# Width and closure of the failure-limited CD window

A line that is too narrow can break, and a space that is too narrow can be bridged. Two limits on one dimension therefore leave a window between them. This guide derives the width of that window, the failure limit at which it closes, and the CD at which it closes. At each pause, write down your prediction before reading on.

## 1. Pattern, conventions and premises

The pattern consists of parallel resist lines of pitch $P$, printed with EUV light. Its critical dimension (CD) $x$ is the mean width of the resist lines, so the mean width of the spaces is $P-x$. Local fluctuations of the width are not part of $x$; their effect is contained in the failure probabilities.

Two failures are counted:

- a **break**, the missing-feature failure, interrupts a resist line;
- a **bridge**, the merging failure, joins two neighbouring lines across a space.

Divide the pattern into square units of side $P$. Each unit holds one segment of a line and one segment of a space. Let $p_1(x)$ be the probability that a unit contains a break, and $p_2(x)$ the probability that it contains a bridge. Both refer to the same unit, so they can be compared with the same limit $q$.

The premises are:

1. On the interval $x_1\le x\le x_2$ the two probabilities are
$$p_1(x)=e^{-a(x-x_1)},\qquad p_2(x)=e^{b(x-x_2)} .$$
2. The slopes $a$ and $b$ are positive, with the dimension of an inverse length.
3. The two anchors satisfy $0<x_1<x_2<P$.
4. The limit satisfies $0<q<1$.
5. A CD is accepted if $p_1(x)\le q$ and $p_2(x)\le q$.

The anchor $x_1$ is the CD at which the break law reaches one, and $x_2$ is the CD at which the bridge law reaches one. On the interval between them, both expressions lie between zero and one, as probabilities must.

The term "failure-free window" means the set of CDs accepted by premise 5. Since both exponentials are positive, failure-free here means "at most $q$ per unit for each mechanism", not "zero probability".

> **Pause 1.** The CD is raised a little. Which of the two probabilities falls, and which edge of the window does it set?

Differentiation answers this:
$$\frac{dp_1}{dx}=-a\,p_1<0,\qquad \frac{dp_2}{dx}=b\,p_2>0 .$$
Wider lines break less and bridge more. The break law therefore sets the lower edge, and the bridge law sets the upper edge.

## 2. The lower edge

Start from the condition on breaks,
$$e^{-a(x-x_1)}\le q .$$
The logarithm is an increasing function, so taking it on both sides keeps the direction of the inequality:
$$-a(x-x_1)\le \ln q .$$
Define the positive number
$$L=\ln\frac1q=-\ln q .$$
Multiplying by $-1$ reverses the inequality and gives $a(x-x_1)\ge L$. Division by the positive slope $a$ then yields
$$x\ge x_L,\qquad x_L=x_1+\frac{L}{a}.$$

The lower edge lies above the anchor $x_1$ by the distance $L/a$. This is the distance over which the break probability falls from one to $q$.

> **Pause 2.** Predict the upper edge without doing the algebra. Does the bridge condition move it up or down from $x_2$, and by what distance?

## 3. The upper edge

The condition on bridges is
$$e^{b(x-x_2)}\le q .$$
Its logarithm is $b(x-x_2)\le -L$. Division by the positive slope $b$ gives
$$x\le x_U,\qquad x_U=x_2-\frac{L}{b}.$$
The upper edge lies below $x_2$ by the distance $L/b$.

A CD is accepted when it satisfies both conditions, that is, when
$$x_L\le x\le x_U .$$
If this interval is not empty, it lies inside $[x_1,x_2]$, because $x_L>x_1$ and $x_U<x_2$. The solution therefore stays where premise 1 defines the two laws.

## 4. The width

For $x_L\le x_U$, the width is the difference between the edges:
$$W=x_U-x_L=\left(x_2-\frac{L}{b}\right)-\left(x_1+\frac{L}{a}\right).$$
Collecting the terms in $L$ gives the first result:
$$\boxed{W=x_2-x_1-\left(\frac1a+\frac1b\right)\ln\frac1q}$$

The anchor separation $x_2-x_1$ is the available room. Each mechanism takes away a margin equal to $L$ divided by its own slope. A negative value of the expression means that the lower edge has passed the upper edge, so no CD is accepted.

> **Pause 3.** The limit $q$ is made ten times smaller. Does the window shrink by a fixed factor or by a fixed length?

Replacing $q$ by $q/10$ replaces $L$ by $L+\ln 10$. As long as the window remains open, its width changes by
$$\Delta W=-\left(\frac1a+\frac1b\right)\ln 10 .$$
This is a fixed length. It depends on neither the anchors nor the starting value of $q$. Since a fixed length is removed for every factor of ten, a finite number of such steps exhausts the available room.

## 5. Closure

With $L=-\ln q$, the width has the derivative
$$\frac{dW}{d\ln q}=\frac1a+\frac1b>0 .$$
It therefore falls steadily as $q$ is lowered, and it has one zero. Setting $W=0$ gives
$$\left(\frac1a+\frac1b\right)\ln\frac1{q_{\min}}=x_2-x_1 .$$
Because
$$\frac1a+\frac1b=\frac{a+b}{ab},$$
division leads to
$$\ln\frac1{q_{\min}}=\frac{ab}{a+b}\,(x_2-x_1),$$
and exponentiation gives the second result:
$$\boxed{q_{\min}=\exp\left[-\frac{ab}{a+b}\,(x_2-x_1)\right]}$$

The exponent is negative, so $0<q_{\min}<1$, in agreement with premise 4. Three cases follow:

- for $q>q_{\min}$ the window has positive width;
- for $q=q_{\min}$ it is a single CD;
- for $q<q_{\min}$ it is empty.

If premise 5 used strict inequalities, the window would already be empty at $q=q_{\min}$. The expressions for $W$ and $q_{\min}$ would stay the same.

Substituting $x_2-x_1=(1/a+1/b)\ln(1/q_{\min})$ into the width gives a compact form:
$$W=\left(\frac1a+\frac1b\right)\ln\frac{q}{q_{\min}} .$$
The width thus measures how far, on a logarithmic scale, the chosen limit lies above the closure limit.

## 6. Where the window closes

> **Pause 4.** Suppose that $a>b$, so the break law is steeper. Will the window close nearer to $x_1$ or nearer to $x_2$?

At closure both edges coincide at a CD $x^*$, where $p_1=p_2=q_{\min}$. Equality of the two exponents reads
$$-a(x^*-x_1)=b(x^*-x_2),$$
and therefore
$$x^*=\frac{a x_1+b x_2}{a+b}.$$
This is a weighted mean of the anchors. For $a>b$ the weight of $x_1$ is larger, so closure occurs nearer to $x_1$. The shallower bridge law needs the larger margin.

The centre of an open window is
$$x_c=\frac{x_L+x_U}{2}=\frac{x_1+x_2}{2}+\frac L2\left(\frac1a-\frac1b\right).$$
For $a>b$ the last bracket is negative, so the centre moves towards smaller CD as $q$ is lowered. For $a=b$ it stays midway between the anchors.

The centre also gives the largest tolerance. Let the mean CD vary by up to $\delta$ on either side of a target $x_t$. The whole range is accepted if
$$\delta\le\min(x_t-x_L,\;x_U-x_t).$$
The two distances add up to $W$, so the smaller one is at most $W/2$. It reaches $W/2$ when they are equal, which means $x_t=x_c$. The largest tolerance is therefore $\pm W/2$.

## 7. A second proof of the closure limit

The closure limit can also be found without calculating any edge.

> **Pause 5.** Moving the CD lowers one probability and raises the other. Can you find a product of powers of $p_1$ and $p_2$ that does not change?

The exponent of $p_1$ contains $-ax$, and that of $p_2$ contains $+bx$. Raising $p_1$ to a power proportional to $b$ and $p_2$ to a power proportional to $a$ makes these terms cancel. Choose the powers so that they add up to one:
$$w_1=\frac{b}{a+b},\qquad w_2=\frac{a}{a+b}.$$
Then
$$p_1^{w_1}p_2^{w_2}
=\exp\left[-\frac{ab}{a+b}(x-x_1)+\frac{ab}{a+b}(x-x_2)\right]
=q_{\min}.$$
The CD has dropped out. The weighted geometric mean of the two probabilities equals $q_{\min}$ at every CD between the anchors.

A weighted geometric mean with positive weights cannot exceed the larger of its two members. Hence
$$\max\left[p_1(x),p_2(x)\right]\ge q_{\min},$$
with equality when $p_1=p_2$, that is, at $x=x^*$. No choice of CD brings both probabilities below $q_{\min}$, which confirms the closure result.

The invariant also states the price of moving the CD. If $p_1$ is divided by a factor $f$, then $p_2$ is multiplied by $f^{\,b/a}$. A change of CD exchanges one failure for the other; lowering $q_{\min}$ requires a change in $a$, $b$ or $x_2-x_1$.

## 8. Which parameter opens the window?

> **Pause 6.** One of the two slopes can be raised by a small percentage. Should it be the steeper or the shallower one?

Hold $q$ and the anchors fixed. The gain in width per fractional change of a slope is
$$a\frac{\partial W}{\partial a}=\frac La,\qquad b\frac{\partial W}{\partial b}=\frac Lb .$$
The smaller slope has the larger gain, so the shallower law should be made steeper.

Now hold $q$ and the slopes fixed instead, and increase the separation of the anchors by $d$. The width grows by $d$, while the closure limit is multiplied by
$$\exp\left(-\frac{ab}{a+b}\,d\right).$$
A linear gain in width thus accompanies an exponential reduction of the closure limit.

## 9. From one unit to a whole field

Let a field contain $N$ units, all with the same mean CD. Let $n$ be the number of units with a break plus the number of units with a bridge; a unit with both counts twice. The expectation of a sum is the sum of the expectations, even if the failures are correlated. Thus
$$\langle n\rangle=N\left[p_1(x)+p_2(x)\right]\le 2Nq$$
throughout the window.

> **Pause 7.** Does the smallest expected count occur at $x^*$, where the two probabilities are equal?

Write $S=p_1+p_2$. Its derivatives are
$$S'=-a p_1+b p_2,\qquad S''=a^2p_1+b^2p_2>0 .$$
The minimum therefore requires $a p_1=b p_2$, which differs from $p_1=p_2$ unless $a=b$. Measured from $x^*$, the two laws are
$$p_1=q_{\min}e^{-a(x-x^*)},\qquad p_2=q_{\min}e^{b(x-x^*)} .$$
Inserting them into $a p_1=b p_2$ gives $e^{(a+b)(x-x^*)}=a/b$, so the minimum lies at
$$x_s=x^*+\frac{1}{a+b}\ln\frac ab ,$$
provided that this CD lies between the anchors. There $p_2=(a/b)p_1$, and the smallest sum is
$$S_{\min}=q_{\min}\,\frac{a+b}{b}\left(\frac ba\right)^{a/(a+b)} .$$
The quantity $q_{\min}$ limits the larger of the two probabilities, whereas $S_{\min}$ limits their sum. Each answers its own question.

## 10. Numerical illustration: breaks and bridges at 32 nm pitch

Take an EUV line-space pattern with a pitch of 32 nm. The model uses assumed anchors $x_1=$ 6 nm and $x_2=$ 26 nm, and assumed slopes $a=$ 2.5 nm$^{-1}$ and $b=$ 2 nm$^{-1}$. The results below belong to this model. The limit per unit is set to $q=$ 1 × 10⁻⁸, so $L=$ 18.42.

> **Pause 8.** The assumed anchors lie symmetrically about the half pitch of 16 nm. Will the window also be centred there?

The edges are
$$x_L=x_1+\frac La,\qquad x_U=x_2-\frac Lb,$$
which gives $x_L=$ 13.37 nm and $x_U=$ 16.79 nm. The window has the width $W=$ 3.42 nm and its centre at 15.08 nm. The centre lies below the half pitch because $a>b$. A target at the centre tolerates a variation of the mean CD of ±1.71 nm.

The window closes at $q_{\min}=$ 2.23 × 10⁻¹⁰, at the CD $x^*=$ 14.89 nm. Each tenfold reduction of $q$ costs 2.07 nm of width until then:

| Limit $q$ | $x_L$ (nm) | $x_U$ (nm) | Window |
|---|---|---|---|
| 1 × 10⁻⁸ | 13.37 | 16.79 | open, 3.42 nm wide |
| 1 × 10⁻⁹ | 14.29 | 15.64 | open, 1.35 nm wide |
| 1 × 10⁻¹⁰ | 15.21 | 14.49 | empty, since $x_L>x_U$ |

The half pitch is accepted in the first row but not in the second. Its bridge probability is 2.06 × 10⁻⁹ per unit, which lies between those two limits. At the second limit the window is still open, but the target must be moved to a narrower line.

The falling break curve and the rising bridge curve cross between the limits 1 × 10⁻⁹ and 1 × 10⁻¹⁰, so the window is still open at the first of these and empty at the second. Plotted are $p_1$ and $p_2$ against the CD $x$, with the anchors fixed at $x_1=$ 6 nm and $x_2=$ 26 nm and the slopes at $a=$ 2.5 nm$^{-1}$ and $b=$ 2 nm$^{-1}$. The horizontal lines mark the three limits of the table, and the vertical line marks the half pitch.

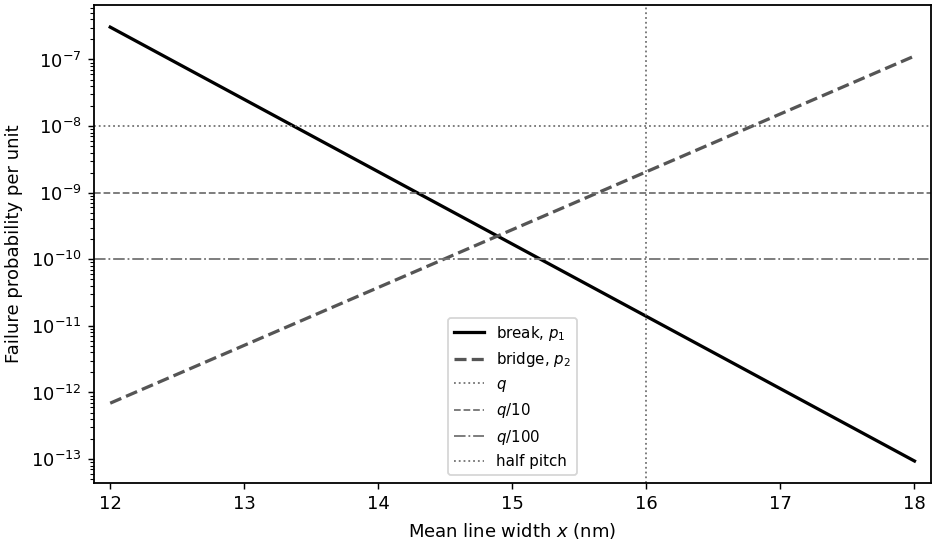

A field of 1 mm² contains $N=$ 9.77 × 10⁸ units. In the window of the first row, the expected count of failures is at most $2Nq=$ 19.5. The smallest expected count that any CD between the anchors can give is $NS_{\min}=$ 0.434, reached at $x_s=$ 14.94 nm.

Finally, let the anchor separation grow by 1 nm at fixed slopes. The width at fixed $q$ grows by the same 1 nm, and the closure limit falls by a factor of 3.04.